**Band-unfolding spectral weight and its sum rules**

Thermal displacements of the atoms in monolayer MoS₂ break the primitive translation symmetry of the layer. A supercell calculation then gives states labelled by a supercell wave vector K, and the spectral weight assigns them to primitive wave vectors k.

**Setting and conventions**

The supercell contains N primitive cells of the undisplaced layer. The layer is repeated along its normal with one period, common to the primitive cell and the supercell. Four sets of vectors occur:

- R denotes the in-plane primitive lattice vectors. S denotes those that are also supercell lattice vectors.
- R_j (j = 1…N) are representatives of the N classes of vectors R that differ by vectors S. One of them is R = 0.
- Q denotes the supercell reciprocal vectors. g denotes those that are also primitive reciprocal vectors, including the out-of-plane ones.
- G_i (i = 1…N) are representatives of the N classes of vectors Q that differ by vectors g.

The supercell wave vector K lies in the plane, and it unfolds to the N wave vectors k_i = K + G_i. Translations act as T(R)f(r) = f(r + R), so that a plane wave exp(iq·r) has the eigenvalue exp(iq·R).

The atoms are held at displacements u with the period of the supercell. The one-electron Hamiltonian H(u) is Hermitian and acts in a finite-dimensional space V_K of functions with f(r + S) = exp(iK·S) f(r), which every T(R) maps onto itself. The inner product is the integral over the supercell volume Ω; for spinors it includes the sum over spin components. The eigenstates |Km⟩, with energies E_Km and wave functions ψ_Km, are an orthonormal basis of V_K. Their Fourier series is

ψ_Km(r) = Ω^(−1/2) Σ_Q C_Km(Q) exp[i(K + Q)·r], Σ_Q |C_Km(Q)|² = 1.

Channel k is the subspace of V_K whose functions obey f(r + R) = exp(ik·R) f(r) for every R. Its dimension is n_k. The spectral weight P_Km(k) is the squared norm of the orthogonal projection of |Km⟩ onto channel k. The thermal average ⟨…⟩_T is taken over u with a normalised distribution.

**Result**

For k = K + G, with G one of the G_i,

P_Km(k) = Σ_g |C_Km(G + g)|² = (1/N) Σ_j exp(−ik·R_j) ⟨Km|T(R_j)|Km⟩, (1)

A(k,E) = ⟨Σ_m P_Km(k) δ(E − E_Km)⟩_T, (2)

with the sum rules

Σ_i P_Km(k_i) = 1, Σ_m P_Km(k) = n_k, ∫ A(k,E) dE = n_k. (3)

Two sums over classes are needed:

Σ_j exp(iQ·R_j) = N if Q is a vector g, and 0 otherwise; (4)

Σ_i exp(iG_i·R) = N if R is a vector S, and 0 otherwise. (5)

To prove (4), add a fixed R to all R_j. This permutes the classes, so the sum equals itself times exp(iQ·R). Unless this factor is 1 for every R, which makes Q a vector g, the sum vanishes. Adding a fixed Q to all G_i proves (5) in the same way.

**First derivation: plane waves and the Green operator**

Let V_K be spanned by a finite set of the plane waves |K + Q⟩ = Ω^(−1/2) exp[i(K + Q)·r].

*Step 1: the weight.* The plane wave |K + Q⟩ belongs to channel k = K + G if exp[i(Q − G)·R] = 1 for every R, hence if Q = G + g. The plane waves |k + g⟩ in the set are therefore an orthonormal basis of channel k. The squared norm of the projection is the sum of squared overlaps with this basis:

P_Km(k) = Σ_g |⟨k + g|Km⟩|² = Σ_g |C_Km(G + g)|².

*Step 2: the sum over k.* Each Q can be written in one way as G_i + g. Summing the weight over i thus counts each |C_Km(Q)|² once, and the total is 1.

*Step 3: the translation form.* Plane waves are eigenfunctions of T(R), so

⟨Km|T(R)|Km⟩ = Σ_Q |C_Km(Q)|² exp[i(K + Q)·R] = Σ_l P_Km(k_l) exp(ik_l·R).

Multiply by exp(−ik_i·R)/N and sum over the R_j. The right side becomes

Σ_l P_Km(k_l) (1/N) Σ_j exp[i(G_l − G_i)·R_j] = P_Km(k_i),

because (4) removes every term with l ≠ i. This is the second form in (1).

*Step 4: the spectral function.* For fixed u, define the spectral function of channel k through the retarded Green operator, with η → 0⁺:

A_u(k,E) = −(1/π) Im Σ_g ⟨k + g|(E + iη − H)⁻¹|k + g⟩.

Inserting the eigenstates gives

A_u(k,E) = Σ_m P_Km(k) (1/π) η/[(E − E_Km)² + η²] → Σ_m P_Km(k) δ(E − E_Km).

The average over u gives (2). Completeness of the eigenstates gives Σ_m |⟨k + g|Km⟩|² = 1 for each of the n_k plane waves in the channel. This proves the remaining rules in (3), since the distribution of u is normalised.

**Second derivation: translation projectors and time evolution**

Now V_K may have any basis. Write ψ for ψ_Km and construct N functions in real space:

f_i(r) = (1/N) Σ_j exp(−ik_i·R_j) ψ(r + R_j). (6)

Replacing R_j by R_j + S multiplies ψ(r + R_j) by exp(iK·S) and the prefactor by exp(−iK·S). The choice of representatives therefore does not matter.

*Step 1: f_i lies in channel k_i.* In f_i(r + R) the vectors R_j + R are again representatives of all classes. Relabelling the sum gives f_i(r + R) = exp(ik_i·R) f_i(r).

*Step 2: the functions add up to ψ.* Summing (6) over i produces the factor Σ_i exp(−iG_i·R_j). By the complex conjugate of (5) it is N for R_j = 0 and zero for the other representatives. Hence Σ_i f_i = ψ.

*Step 3: different channels are orthogonal.* The product f_i* f_l has the period of the supercell, so a shift by R leaves its integral unchanged. The same shift multiplies the integral by exp[i(k_l − k_i)·R]. For i ≠ l some R makes this factor differ from 1, and the integral is zero.

*Step 4: weight and sum over k.* By steps 1 to 3, f_i is the orthogonal projection of ψ onto channel k_i. Thus

P_Km(k_i) = ⟨f_i|f_i⟩ = Σ_l ⟨f_l|f_i⟩ = ⟨ψ|f_i⟩ = (1/N) Σ_j exp(−ik_i·R_j) ⟨Km|T(R_j)|Km⟩.

Orthogonality also gives Σ_i P_Km(k_i) = ⟨ψ|ψ⟩ = 1.

*Step 5: the Fourier form.* The function exp(−ik_i·r) f_i(r) has the primitive period, so its Fourier series contains vectors g and no others:

f_i(r) = Ω^(−1/2) Σ_g D_i(g) exp[i(k_i + g)·r].

Summing over i must reproduce the series of ψ. Fourier coefficients are unique, hence D_i(g) = C_Km(G_i + g). Parseval's theorem turns ⟨f_i|f_i⟩ into Σ_g |C_Km(G_i + g)|², which completes (1).

*Step 6: the spectral function.* Equation (6) defines the projector Π_k = (1/N) Σ_j exp(−ik·R_j) T(R_j) on V_K. The trace of the time evolution within channel k is

L_u(k,t) = Tr[Π_k exp(−iHt/ħ)] = Σ_m P_Km(k) exp(−iE_Km t/ħ).

Define the spectral function as its Fourier transform, (1/2πħ) ∫ dt exp(iEt/ħ) L_u(k,t). This equals Σ_m P_Km(k) δ(E − E_Km), and its average is (2). The integral over E equals L_u(k,0) = Tr Π_k. The trace of a projector is the dimension of its range, so this is n_k, and at t = 0 the sum over m gives the same number.

**A two-cell model of the displaced layer**

Take one orthonormal orbital per primitive cell, fixed at the undisplaced sites of a triangular lattice. The lattice constant is that of the 2H crystal, a = 3.16 Å (compiled value, arXiv:1605.07067), adopted here for the model layer. The primitive vectors a₁ and a₂ enclose 60°. The matrix element between nearest neighbours is −t, with an assumed t = 50 meV. The supercell is spanned by 2a₁ and a₂, so N = 2. At K = 0 the two unfolded points are Γ and M, separated by 2π/(√3 a) = 1.15 Å⁻¹.

A mode displaces the two cells by +x and −x and shifts their site energies by +s and −s, with s = γx. In the basis of the two sublattice Bloch sums,

H = [[−2t + s, −4t], [−4t, −2t − s]], E_∓ = −2t ∓ √(16t² + s²).

The translation T(a₁) exchanges the two sublattices. For a real eigenvector (c₀, c₁), equation (1) gives P(Γ) = (1 + 2c₀c₁)/2 and P(M) = (1 − 2c₀c₁)/2. Solving for the eigenvectors yields

P_∓(Γ) = ½[1 ± 4t/√(16t² + s²)], P_∓(M) = 1 − P_∓(Γ),

where the upper sign belongs to the lower state. At s = 0 the lower state has weight 1 at Γ and the upper state has weight 1 at M.

For a harmonic mode with mass μ per cell, x is the coordinate of an oscillator of mass 2μ. In thermal equilibrium it has a Gaussian distribution with zero mean and

⟨x²⟩_T = [ħ/(4μω)] coth[ħω/(2k_BT)].

Assumed parameters are μ = 50 amu, ħω = 30 meV and γ = 4 eV/Å. The root-mean-square site shift σ = γ√⟨x²⟩_T is then 146 meV at 300 K and 106 meV in the limit T → 0. At 300 K the averaged weight of the lower state is 0.927 at Γ and 0.0730 at M.

The two weights of the lower state approach ½ from opposite sides as the site shift s grows, P_−(Γ) from above and P_−(M) from below. The curves are drawn for static shifts at fixed t = 50 meV, and the vertical lines mark the root-mean-square shift σ in the limit T → 0 and at 300 K.

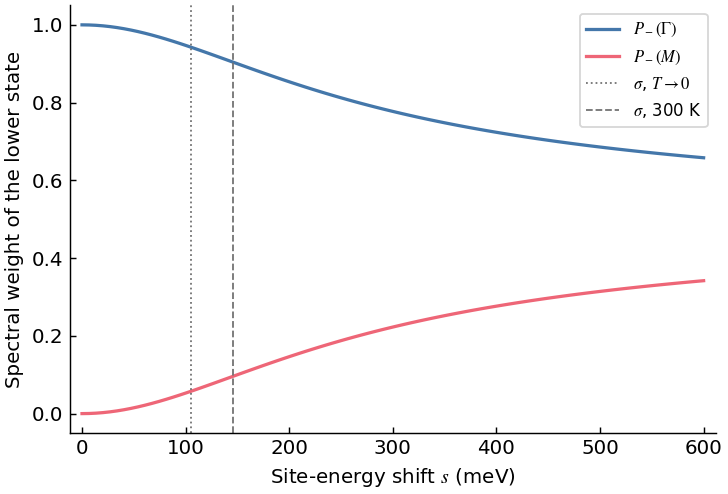

The moments of A(Γ,E) follow from matrix elements of H in the normalised Bloch sum |Γ⟩. Since H|Γ⟩ = −6t|Γ⟩ + s|M⟩,

∫ A(Γ,E) dE = 1, ∫ E A(Γ,E) dE = −6t, ∫ (E + 6t)² A(Γ,E) dE = σ².

In this model the centroid at Γ stays at −300 meV at every temperature, while the root-mean-square width of the full two-peak spectrum is σ.

**What each route assumes**

Both routes assume a supercell commensurate with the primitive lattice, static displacements during the electronic calculation, a Hermitian H(u), and an orthonormal set of eigenstates in a finite space closed under primitive translations. The average requires a normalised distribution of u. Neither route assumes small displacements or harmonic motion; harmonic motion enters through the two-cell model.

The first route further assumes that V_K is spanned by orthonormal plane waves. It obtains the weight by sorting Fourier coefficients and the spectral function from the Green operator.

The second route needs no particular basis. It uses the invariance of the inner product under translations to construct the projections, and time evolution to obtain the spectral function. Fourier series enter in its step 5, to connect the translation form with the plane-wave coefficients.